Silicon of n type lies under a positively charged SiOₓ/SiNₓ stack. When the charge draws electrons into strong accumulation, the effective surface recombination velocity is

S_eff = 2εkT S_p (N_D + Δn)/Q², with S_p = vσ_p N_it.   (1)

By what factor does S_eff respond to a change in the charge, the defects, the doping, the excess carrier density or the temperature? Comments 1 to 4 derive the law and fix a reference state. Comments 5 to 11 each predict a response and then calculate it.

1. On what the symbols mean

Here ε = ε_r ε₀ is the permittivity of silicon, kT the thermal energy, q > 0 the elementary charge and N_D the density of fully ionized donors. The interface carries N_it single-level defects per area, with capture cross-sections σ_p for holes and σ_n for electrons. Both carriers are given the same thermal velocity v, and S_n = vσ_n N_it. If U pairs recombine at the interface per area and time, S_eff is defined as U/Δn. The excess density Δn is taken in the neutral silicon at the inner edge of the space-charge layer.

Q is a net charge per area: the fixed charge qN_f, plus the charge on the defects, plus any charge adsorbed on the stack. There is no gate, and the field above the stack is zero. By Gauss's law the silicon then holds −Q, and the field just inside it is Q/ε. The thicknesses and permittivities of oxide and nitride do not enter.

We assume a planar steady state, classical carriers with Boltzmann statistics, and quasi-Fermi levels that are flat across the space-charge layer. The neutral region has densities n_b = n₀ + Δn and p_b = p₀ + Δn. The equilibrium values obey n₀ − p₀ = N_D and n₀p₀ = n_i², where n_i is the intrinsic density.

2. On where the square comes from

Let ψ(x) be the potential at depth x relative to the neutral region, and u = qψ/kT. Then n = n_b exp(u) and p = p_b exp(−u), and Poisson's equation reads

d²u/dx² = [q²/(εkT)] [n_b(exp(u) − 1) − p_b(exp(−u) − 1)].

Multiply by du/dx and integrate from the neutral region, where u and du/dx vanish, to the interface, where u = u_s and du/dx = −qQ/(εkT). With the abbreviation n_Q = Q²/(2εkT), the result is

n_Q = n_b[exp(u_s) − 1 − u_s] + p_b[exp(−u_s) − 1 + u_s],   (2)

and u_s has the sign of Q. Since n_b − p_b = N_D, the surface densities n_s and p_s satisfy

n_s + p_s = n_Q + n_b + p_b + N_D u_s.   (3)

Strong accumulation means Q > 0 and n_Q ≫ n_b + p_b + N_D u_s. Because p_s < p_b, it follows that n_s ≈ n_Q, whatever the doping.

The two powers of Q have separate origins. With the term n_b exp(u) alone kept in Poisson's equation, the solution is

n(x) = n_Q/(1 + x/x₀)², with x₀ = 2εkT/(qQ).

Its integral is n_Q x₀ = Q/q. Doubling Q therefore puts twice as many electrons into a layer half as thick.

3. On why hole capture sets the rate

Let f be the fraction of defects that hold an electron. The net electron capture rate is S_n[n_s(1 − f) − n₁f], and the net hole capture rate is S_p[p_s f − p₁(1 − f)]. The densities n₁ and p₁ describe thermal emission and obey n₁p₁ = n_i². Equating the two rates gives the Shockley–Read–Hall expressions

f = (S_n n_s + S_p p₁)/[S_n(n_s + n₁) + S_p(p_s + p₁)],   (4)

U = (n_s p_s − n_i²)/[(n_s + n₁)/S_p + (p_s + p₁)/S_n].   (5)

Band bending cancels from the product n_s p_s = n_b p_b. The numerator of (5) is thus Δn(n₀ + p₀ + Δn), which becomes Δn(N_D + Δn) for N_D ≫ n_i. The field acts through the denominator.

Suppose that n_s ≫ n₁ and n_s/S_p ≫ (p_s + p₁)/S_n. Then f ≈ 1: nearly every defect holds an electron and is ready for a hole. The denominator reduces to n_s/S_p, so

S_eff ≈ S_p(N_D + Δn)/n_s ≈ S_p exp(−u_s).   (6)

Putting n_s ≈ n_Q gives (1). Its range of validity is set by the premises of comment 1, strong accumulation, and the three inequalities of this comment.

4. On the reference state

Take T = 300 K, N_D = 10¹⁵ cm⁻³ and Δn = 10¹⁴ cm⁻³. Compiled values for silicon are ε_r = 11.7 (Ioffe Institute) and the band gap E_g = 1.12 eV (Wing 2021). The following are assumed parameters, so the results belong to a model interface:

Fixed charge: N_f = 5 × 10¹¹ cm⁻²
Defect density: N_it = 10¹¹ cm⁻²
Cross-sections: σ_p = 10⁻¹⁵ cm², σ_n = 10⁻¹⁴ cm²
Thermal velocity: v = 10⁷ cm/s
Effective densities of states: N_c = 3 × 10¹⁹ cm⁻³, N_v = 2 × 10¹⁹ cm⁻³

The defects are assumed to be donor-like, that is, neutral when filled and positive when empty, with n₁ = p₁ = n_i. Hence Q = q[N_f + N_it(1 − f)], which is qN_f for f ≈ 1.

These inputs give n_i = √(N_c N_v) exp[−E_g/(2kT)] = 9.6 × 10⁹ cm⁻³, S_p = 1000 cm/s, n_Q = 7.48 × 10¹⁷ cm⁻³ and x₀ = 6.69 nm. Equation (1) yields S_eff = 1.47 cm/s.

By "full calculation" we mean solving (2) for u_s, with the defect charge taken from (4), and inserting the surface densities into (5). For the reference state it gives a band bending ψ_s = 169 mV and S_eff = 1.46 cm/s. Below, predicted factors are ratios of two values of the law, and calculated factors are ratios of two full calculations. Each change starts from the reference state unless another is named.

5. What if the fixed charge is doubled?

Reasoning. The surface electron density rises fourfold. At a fixed product n_s p_s the hole density falls fourfold, and S_eff falls to 1/4. This agrees with the exponential in (6), because the band bending grows logarithmically with charge: u_s ≈ ln(n_Q/n_b). Doubling Q should add (2kT/q) ln 2 = 35.8 mV to ψ_s.

Calculation. The band bending rises by 35.7 mV, and S_eff falls to 0.367 cm/s, a factor of 0.252. The ratio n_s/N_c, which Boltzmann statistics requires to be small, is now 0.10.

6. What if negative ions adsorb on the nitride?

Let N_f/2 singly charged anions per area adsorb on the outer surface, with no charge passing through the stack and no change in the defects.

Reasoning. Gauss's law counts a sheet of charge equally at any height in the stack. The ions cancel half of Q although they do not touch the silicon. The accumulation layer becomes twice as thick and holds half as many electrons, so S_eff rises fourfold. Desorbing the ions restores the reference value.

Calculation. The band bending drops to 134 mV, and S_eff rises to 5.69 cm/s, a factor of 3.91.

7. What if the defect density is doubled?

Let the desorption of ligands that cap interface bonds create a second, equal population of the same defects.

Reasoning. Filled donor-like defects are neutral, so Q and the surface densities are unchanged. Twice as many sites capture holes, and S_eff doubles. Raising Q by a factor √2 would undo the change.

Calculation. S_eff becomes 2.91 cm/s, a factor of 2.00.

This linearity is a statement at fixed net charge. Make the defects acceptor-like instead, negative when filled and neutral when empty, with the same level and cross-sections. Now Q = q(N_f − N_it f) ≈ q(N_f − N_it). As long as accumulation remains strong,

S_eff ∝ N_it/(N_f − N_it)²,

d ln S_eff/d ln N_it = (N_f + N_it)/(N_f − N_it).

The logarithmic slope is 1.5 at the reference densities. It exceeds 1 because each new defect both captures holes and cancels one fixed charge.

The change of defect type alone is predicted to multiply S_eff by [N_f/(N_f − N_it)]² = 1.56, and the calculation gives 1.55. Doubling N_it from that acceptor-like state should multiply it by a further 2[(N_f − N_it)/(N_f − 2N_it)]² = 3.56, and the calculation gives 3.52.

8. What if the electron cross-section is raised tenfold?

Reasoning. Equation (1) does not contain σ_n, so no response is predicted. In the reference state the electron capture time 1/(vσ_n n_s) is 1.3 × 10⁻¹¹ s, while the hole capture time 1/(vσ_p p_s) is 6.9 × 10⁻⁴ s. A recombination cycle needs one capture of each kind, and the change shortens the step that is already short.

Calculation. S_eff changes by less than one part in a million.

9. What if the doping or the excess density is raised?

Reasoning. More donors supply more bulk electrons, but the surface density n_s ≈ n_Q is fixed by the charge. The product n_s p_s = n_b p_b does grow, so the surface gains holes and S_eff rises. Doubling N_D at fixed Δn should give the factor (2N_D + Δn)/(N_D + Δn) = 1.91.

Raising Δn tenfold also raises n_b while leaving n_s nearly unchanged. The band bending therefore shrinks, and S_eff should rise by (N_D + 10Δn)/(N_D + Δn) = 1.82. Within the range of the law, S_eff is independent of Δn for Δn ≪ N_D and proportional to it for Δn ≫ N_D.

Calculation. The factors are 1.89 for the doping and 1.82 for the excess density.

In both changes the ratio S_eff/(N_D + Δn) = S_p/n_Q of the law stays the same. Two wafers with identical interfaces can thus have different S_eff.

10. What if the sample is warmed?

Raise T to 360 K. As premises of the model, let v scale as √T, and hold N_f, Δn, ε, E_g, N_c, N_v and the cross-sections fixed.

Reasoning. The layer thickness x₀ grows in proportion to T, so the same electron charge gives a surface density proportional to 1/T. Faster carriers add a factor √T. Hence S_eff ∝ T^(3/2), and the predicted factor is 1.31.

Holding ψ_s fixed in (6) would give the larger factor 3.25, but that describes a different constraint. At fixed Q the band bending adjusts until the silicon again holds the charge −Q.

Calculation. The band bending rises from 169 mV to 197 mV, and S_eff rises by a factor of 1.31.

11. What if the sign of the fixed charge is reversed?

Reasoning. Although Q² is even in Q, the premise of accumulation is lost. A large negative charge inverts the surface, and (3) gives p_s ≈ n_Q when n_Q ≫ n_b + p_b + N_D|u_s|. If p_s/S_n dominates the denominator of (5), electron capture sets the rate:

S_eff = 2εkT S_n (N_D + Δn)/Q².   (7)

By (4) the donor-like defects are now nearly empty, and hence positive, so Q ≈ −q(N_f − N_it). The exchange of cross-sections and the smaller net charge both raise S_eff in this model. The predicted factor is

(σ_n/σ_p)[N_f/(N_f − N_it)]² = 15.6.

Calculation. The band bending is −219 mV, and S_eff is 23.3 cm/s, a factor of 16.0.

12. On the differences between prediction and calculation

The largest relative difference between a calculated factor above and its prediction is 2.6 %, and (3) accounts for the differences. In accumulation it gives

n_s = n_Q(1 + δ), with δ = (n_b + p_b − p_s + N_D u_s)/n_Q > 0.

By (6), the full value is then the value of (1) divided by 1 + δ. The correction δ is 1.0 % in the reference state, 0.30 % with the charge doubled and 3.4 % with it halved. Since δ falls as Q rises, both responses to the charge are slightly weaker than the inverse square.

In inversion, p_s = n_Q(1 + δ) with δ = (n_b + p_b − n_s + N_D u_s)/n_Q. The negative u_s makes δ = −1.5 % in comment 11, so the full value there lies above that of (7).

If the net charge is removed altogether, strong accumulation is lost and (1) does not apply. Equation (2) then gives u_s = 0, and (5) gives the finite value S_eff = 991 cm/s. Compared with this state of zero net charge, the recombination rate of the reference state is lower by a factor of 681.

The fixed charge N_f is varied in the plot of S_eff for both signs, with the donor-like defects and all other inputs as in the reference state. For positive charge the full calculation follows the inverse square of (1) at large N_f and falls below it at small N_f, where accumulation is no longer strong. For negative charge S_eff first rises above its value at zero net charge and passes through a maximum, then falls as the surface inverts, staying above the curve for positive charge throughout.

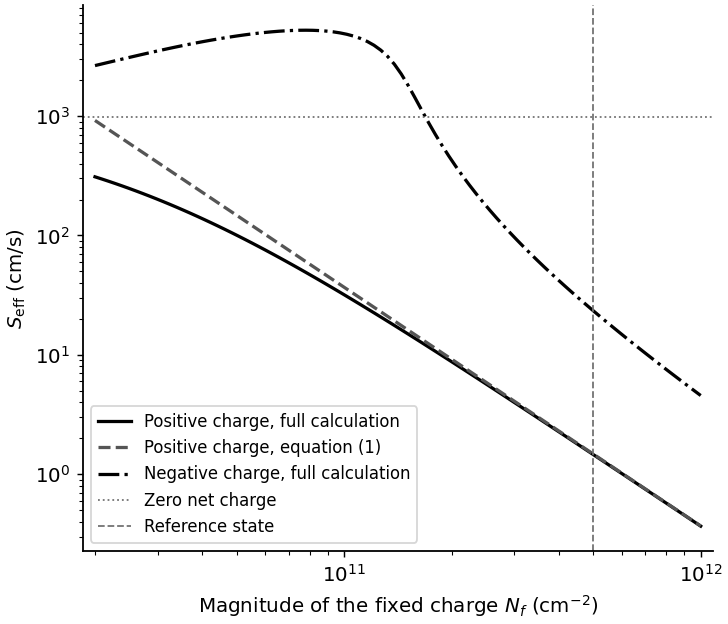

